# Condensed yield of ammonium bromide from an off-stoichiometric exhaust stream

## Result

An exhaust stream carrying HBr joins a line carrying NH₃, and solid NH₄Br forms by

$$\mathrm{NH_3(g)+HBr(g)\rightleftharpoons NH_4Br(s)}.$$

Let $a$ and $b$ be the partial pressures of NH₃ and HBr after mixing but before reaction. Let $K$ be the product of the two partial pressures in equilibrium with the solid, so that $K$ has the unit of pressure squared. If $ab>K$, the amount condensed, in pressure units, is

$$x=\frac{a+b-s}{2},\qquad s=\sqrt{(a-b)^2+4{K}}.$$

If $ab\le K$, then $x=0$. For $K\to0$ at fixed $a$ and $b$, $x\to\min(a,b)$.

The quantity $s=a+b-2x$ is the sum of the two partial pressures left in the gas. While solid is present, the yield responds to small changes as follows:

$$\frac{\partial x}{\partial a}=\frac{b-x}{s},\qquad
\frac{\partial x}{\partial b}=\frac{a-x}{s},\qquad
\frac{\partial x}{\partial K}=-\frac1s .$$

A small added dose of one gas therefore condenses in the proportion that the *other* gas holds in the residual reactive gas.

**Premises.** The gases are ideal, and the solid is pure NH₄Br with unit activity. No solid is present at the start, equilibrium is reached, and no other reaction occurs. The total pressure $P$ is constant, and the stream is dilute: the result is the limit $a/P,\,b/P\to0$. The condensed amount per mole of mixed gas is then $x/P$.

## Question

The joined lines are at 40 °C. The stream contains 1.0 mPa of NH₃ and 2.0 mPa of HBr in inert carrier gas. The model assumes $K=$ 0.1 mPa² at this temperature and a constant dissociation enthalpy $\Delta H=$ 190 kJ/mol for NH₄Br(s) → NH₃(g) + HBr(g). The numerical results belong to this model.

In which direction, and by how much, does the condensed yield change under each of the following changes, made one at a time?

1. The NH₃ partial pressure is raised by 0.1 mPa.
2. The HBr partial pressure is raised by 0.1 mPa.
3. The NH₃ partial pressure is raised until it equals that of HBr.
4. The joined lines are warmed by 10 K at unchanged total pressure and composition of the feed.
5. Inert gas at the same temperature and total pressure dilutes the feed by a factor of 2.

For the fifth change, the yield is referred to the original quantity of feed, so that added carrier gas does not disguise a change in the amount of solid.

## Answer by reasoning

**Reference state.** The yield is $x=$ 0.908 mPa, which is 90.8 % of the NH₃. The gas retains 0.0916 mPa of NH₃ and 1.09 mPa of HBr, together $s=$ 1.18 mPa.

**1. More NH₃: the yield rises by nearly the whole dose.** HBr makes up most of the residual reactive gas, and its share is the fraction of a small NH₃ dose that condenses. The slope is 0.923, which predicts a gain of 0.0923 mPa. The slope decreases as NH₃ is added, so this prediction is an upper bound.

**2. More HBr: the yield rises slightly.** Little NH₃ remains to be captured. The added HBr lowers the equilibrium pressure of NH₃ and thereby drives some of that remainder into the solid. The slope is 0.0774, which predicts a gain of 0.00774 mPa, again an upper bound. At the reference state, the response to NH₃ is 11.9 times the response to HBr.

**3. NH₃ raised to equality: the yield rises, with a diminishing return.** The slope starts at 0.923 and falls to $1/2$ when the two feeds are equal, because each gas then supplies half of the residue. The added dose is 1 mPa. The gain must lie between 0.500 and 0.923 mPa.

**4. Warming: the yield falls.** Dissociation absorbs heat, so $K$ increases with temperature. Here it grows by a factor of 9.57, to 0.957 mPa². The loss per unit increase of $K$ is $1/s$, and $s$ itself grows from 1.18 to 2.20 mPa. The loss must therefore lie between 0.390 and 0.724 mPa.

**5. Dilution: the yield falls even when referred to the original feed.** Each reactant pressure is divided by the dilution factor $\lambda$, while $K$ is unchanged. Relative to the original feed, this has the same effect as multiplying $K$ by $\lambda^2$. With $\lambda=$ 2, the loss must lie between 0.186 and 0.254 mPa.

## Answer by calculation

Inserting the changed values in the formula for $x$ gives the following yields. Every entry is in mPa and, for dilution, is referred to the original feed.

| Change | Predicted change | New yield | Calculated change |
|---|---:|---:|---:|
| 1. NH₃ dose | at most +0.0923 | 1 | +0.0916 |
| 2. HBr dose | at most +0.00774 | 0.916 | +0.00718 |
| 3. NH₃ equal to HBr | +0.500 to +0.923 | 1.68 | +0.775 |
| 4. Warming | −0.724 to −0.390 | 0.402 | −0.507 |
| 5. Dilution | −0.254 to −0.186 | 0.694 | −0.215 |

All five signs and ranges agree with the reasoning. The partial-pressure equivalent of the solid in the diluted stream itself is 0.347 mPa; multiplication by $\lambda$ gives the table entry.

The NH₃ partial pressure $a$ is varied at a fixed HBr partial pressure $b=$ 2.0 mPa, and the yield is plotted for 40 °C, for 50 °C and for the limit $K\to0$. The sharp bend of the limit at equal feeds is rounded at finite $K$, where the yield levels off gradually towards $b$ as NH₃ comes into excess. The loss on warming is greatest where the two feeds are equal.

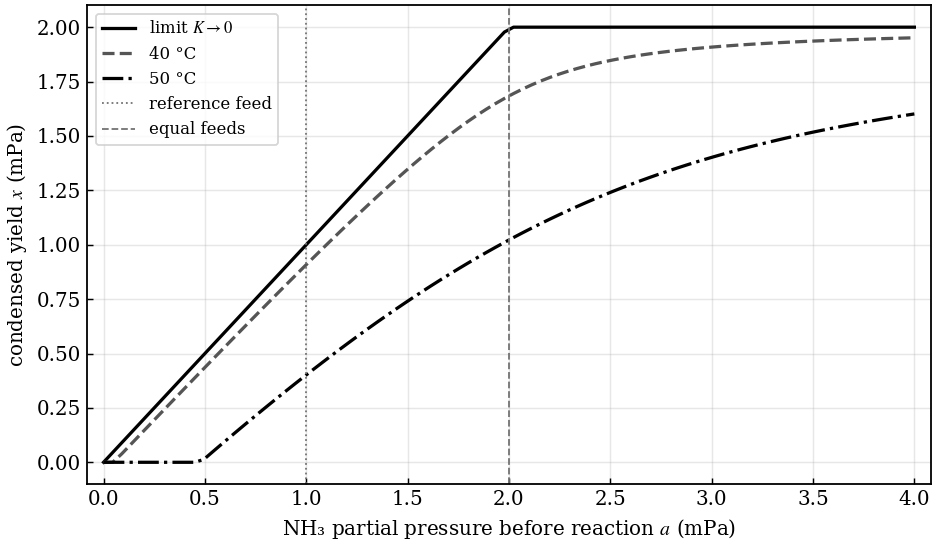

Warming and dilution can be compared through $K$. The dilution in change 5 reduces the yield per original feed as much as warming the undiluted stream by 6.06 K.

Both changes also have a threshold at which the last solid disappears. For the undiluted stream it is 53.4 °C. At the original temperature it is a dilution factor of 4.47.

## Proof

### Equilibrium and the physical root

Condensation removes equal amounts of NH₃ and HBr. At constant total pressure, removal of $2x$ leaves the fraction $1-2x/P$ of the original gas and reduces its volume by the same factor. Since $x\le\min(a,b)$, this factor tends to 1 in the dilute limit. The residual partial pressures are then $a-x$ and $b-x$, and equilibrium with the solid requires

$$(a-x)(b-x)=K.$$

On the interval $0\le x\le\min(a,b)$, the left side decreases strictly from $ab$ to zero. For $ab>K>0$ there is thus one physical solution. Expansion gives

$$x^2-(a+b)x+ab-K=0.$$

Its discriminant is

$$(a+b)^2-4(ab-K)=(a-b)^2+4{K}=s^2.$$

Because $s>|a-b|$, the root with the plus sign exceeds $\max(a,b)$ and would make both residual pressures negative. The minus sign gives the stated result. If $ab\le K$, the initial gas is not supersaturated, so no solid forms.

For $K\to0$, $s\to|a-b|$. Therefore

$$x\to\frac{a+b-|a-b|}{2}=\min(a,b).$$

### Response to the feeds

Differentiating the equilibrium condition with respect to $a$, at fixed $b$ and $K$, gives

$$\left(1-\frac{\partial x}{\partial a}\right)(b-x)-\frac{\partial x}{\partial a}(a-x)=0.$$

Since $(a-x)+(b-x)=s$, this yields $\partial x/\partial a=(b-x)/s$. Exchanging $a$ and $b$ gives the response to HBr. A second differentiation gives

$$\frac{\partial^2x}{\partial a^2}=\frac{\partial^2x}{\partial b^2}=-\frac{2K}{s^3}<0.$$

The slope thus falls along each single-feed increase, which proves the upper bounds for changes 1 and 2 and the range for change 3. At $a=b$, the yield is $x=b-\sqrt K$ and the slope is $1/2$.

### Response to the equilibrium constant

Differentiating $x=(a+b-s)/2$ with respect to $K$ gives $\partial x/\partial K=-1/s$. For a finite increase from $K_1$ to $K_2$, with corresponding sums $s_1$ and $s_2$,

$$x_2-x_1=-\frac{s_2-s_1}{2}=-\frac{2(K_2-K_1)}{s_1+s_2},$$

because $4(K_2-K_1)=s_2^2-s_1^2$. Since $s_2>s_1$, the loss lies between $(K_2-K_1)/s_2$ and $(K_2-K_1)/s_1$. These are the ranges used for warming and dilution.

### Temperature

For the dissociation reaction, the van 't Hoff equation is

$$\frac{d\ln K}{dT}=\frac{\Delta H}{RT^2},$$

where the numerical value of $K$ is taken relative to a fixed squared pressure. With constant $\Delta H$, integration gives

$$K(T_2)=K(T_1)\exp\!\left[\frac{\Delta H}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

At fixed feed composition and total pressure, $a$ and $b$ do not change on warming. Solid disappears when $K(T_*)=ab$, hence

$$\frac1{T_*}=\frac1{T_1}-\frac{R}{\Delta H}\ln\frac{ab}{K(T_1)}.$$

### Dilution

After dilution, the feed pressures are $a/\lambda$ and $b/\lambda$. Let $x'$ be the condensed amount in pressure units in the diluted stream. One mole of original feed has become $\lambda$ moles, so the yield referred to the original feed is

$$\lambda x'=\frac{a+b-\sqrt{(a-b)^2+4\lambda^2K}}{2}.$$

This is the original formula with $K$ replaced by $\lambda^2K$. The threshold $ab=\lambda_*^2K$ gives $\lambda_*=\sqrt{ab/K}$. Equating $K(T_2)$ with $\lambda^2K(T_1)$ gives the warming that has the same effect as a chosen dilution.